# How much of an energy shift reaches the barrier?

An atom hops from the left to the right minimum of a one-dimensional model potential $V$, where $x$ is position and $c$ sets the tilt. The barrier $B$ for this hop is the length of a black arrow, from the left minimum up to the saddle. The height of the saddle above the mean of the two minima is called $K$. Changing $c$ changes the energy difference $\Delta E$ and carries the system along the horizontal axis.

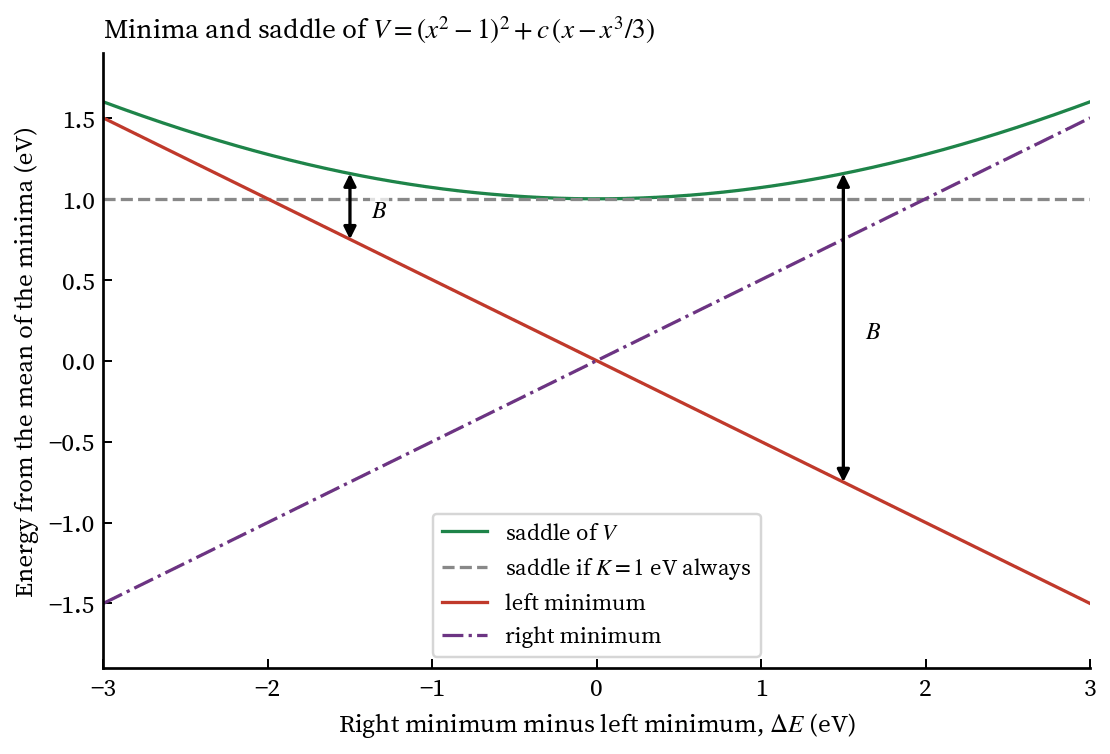

**Question.** Start at the left-hand arrow. A change in the surroundings acts as a change of $c$ and raises $\Delta E$ by 0.20 eV, from −1.5 to −1.3 eV. By about how much does the left-to-right barrier $B$ rise?

- **A.** 0.06 eV
- **B.** 0.10 eV
- **C.** 0.14 eV
- **D.** 0.20 eV

**Answer: A.** Follow both ends of the arrow as it moves to the right. Its foot, on the red line, drops by 0.10 eV, which lengthens it. Its head drops too: between $\Delta E=-2$ and $-1$ eV the green curve falls by about 0.2 eV, so a step of 0.20 eV costs about 0.04 eV. The net gain is $0.10-0.04=0.06$ eV.

The share is less than half because the saddle lies closer in $x$ to the higher minimum, here the left one. The change of tilt therefore moves the saddle the same way as the left minimum, down, while the right minimum rises.

**Why the others fail**

- **B** is the result for the dashed grey saddle. With $K$ constant, only the foot of the arrow moves, and exactly half the shift enters the barrier.
- **C** is the size of the change in the *reverse* barrier, which falls. Measured from the purple line, the saddle drops by 0.04 eV while the right minimum rises by 0.10 eV.
- **D** would require the saddle to rise in step with the right minimum, leaving the reverse barrier unchanged. On this side of the figure the green curve and the purple line move in opposite directions.

**The law behind it.** The forward barrier gains 0.06 eV and the reverse one loses 0.14 eV. Together these make up the full 0.20 eV, as they must, since both hops cross the same saddle. With fixed prefactors, the ratio of the two rates thus changes by $e^{-0.20\ \mathrm{eV}/kT}$, however the shift is shared.

The mirror symmetry of the green curve adds a second rule: the slopes $dB/d\Delta E$ at $+\Delta E$ and $-\Delta E$ sum to one. A slope fitted to strongly downhill hops therefore predicts the slope for the matching uphill hops. Try it at the right-hand arrow: what does the same 0.20 eV increase do to $B$ there?